An embedding calculation on formaldehyde (restricted Hartree-Fock, 6-31G) freezes the C-H bonding orbitals. Take one active orbital and the one frozen environment orbital it couples to, with the Fock matrix $f$ held fixed. In an orthonormal basis, with $P$ projecting on the environment, the levels come from

$$h_k=f-k(fP+Pf).$$

Entering the environment density per spin gives $k=1$; entering the total closed-shell density by mistake gives $k=2$. Before $h_k$ is built, the energy zero is shifted by $f\to f+c$. The lower level is then filled.

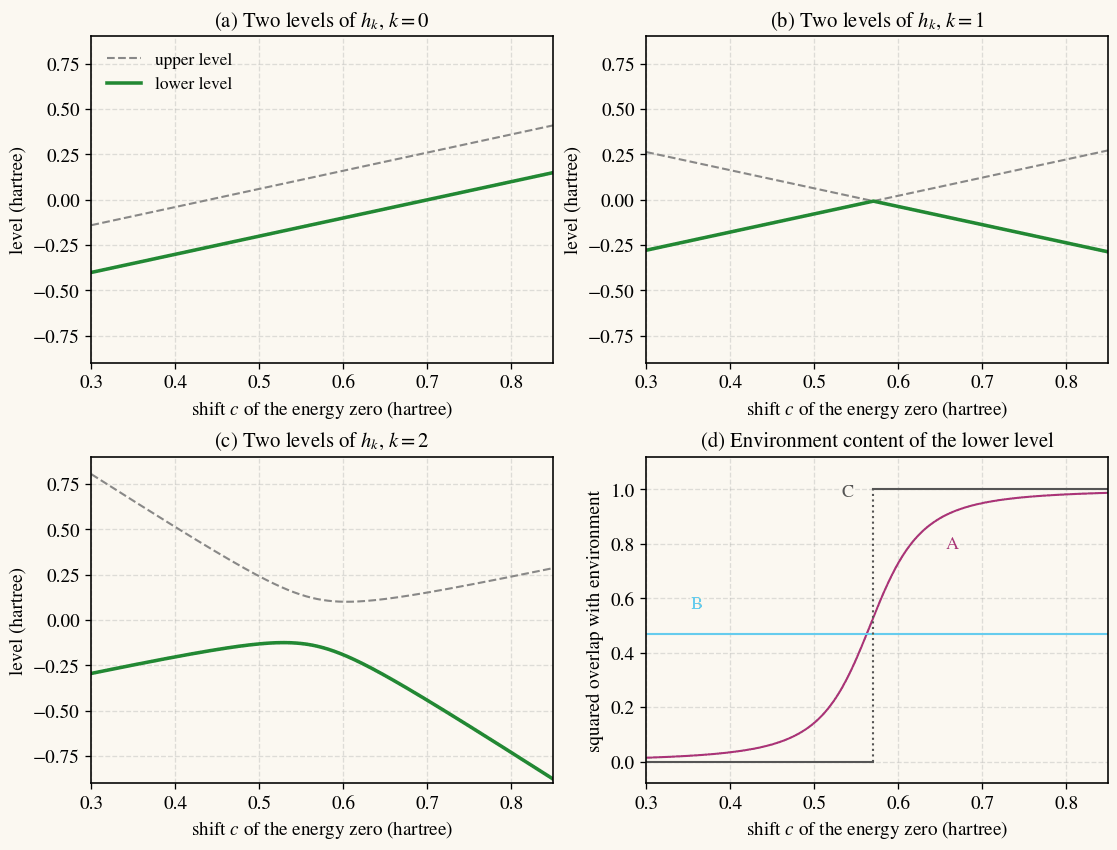

**Exercise**

1. Assign curves A, B and C to values of $k$.
2. How strong is the active-environment coupling at $k=2$, compared with that in the unprojected $f$?
3. To purify the filled orbital, a user keeps $k=2$ and lowers $c$ from $0.5$ to $0.3$ hartree. Estimate the environment content at $0.3$ from the levels, and judge the remedy.

**Solution**

Let $a$ and $b$ be the active and environment diagonal elements of $f$, and $g$ their coupling. Then

$$h_k=\begin{pmatrix}a+c&(1-k)g\\(1-k)g&(1-2k)(b+c)\end{pmatrix}.$$

**1.** In (a) the levels run parallel: $c$ moves both equally and leaves the eigenvectors alone, so B is $k=0$. In (b) straight lines cross without mixing, and the lower level changes identity abruptly: C is $k=1$. The avoided crossing in (c) exchanges character gradually: A is $k=2$.

**2.** At closest approach in (c), near $c=0.57$, the levels lie at about $0.12$ and $-0.14$ hartree. Their separation is $2|g|$, so $|g|\approx0.13$ hartree. The crossing in (b) has height $(a-b)/2$, almost zero, so the constant gap in (a) is also practically $2|g|$. Measure it: the two gaps agree. The second subtraction has restored the full coupling with reversed sign.

**3.** At the left edge of (c) the gap is about $0.80+0.29=1.09$ hartree. For weak mixing the content is

$$\left(\frac{0.13}{1.09}\right)^2\approx0.014,$$

which matches the left end of A. At $c=0.5$ that curve stands near $0.14$, so lowering $c$ cuts the error tenfold. It does so only by widening the gap; the coupling remains, and no finite $c$ removes the error. With $k=1$, any $c$ left of the step gives a purely active orbital.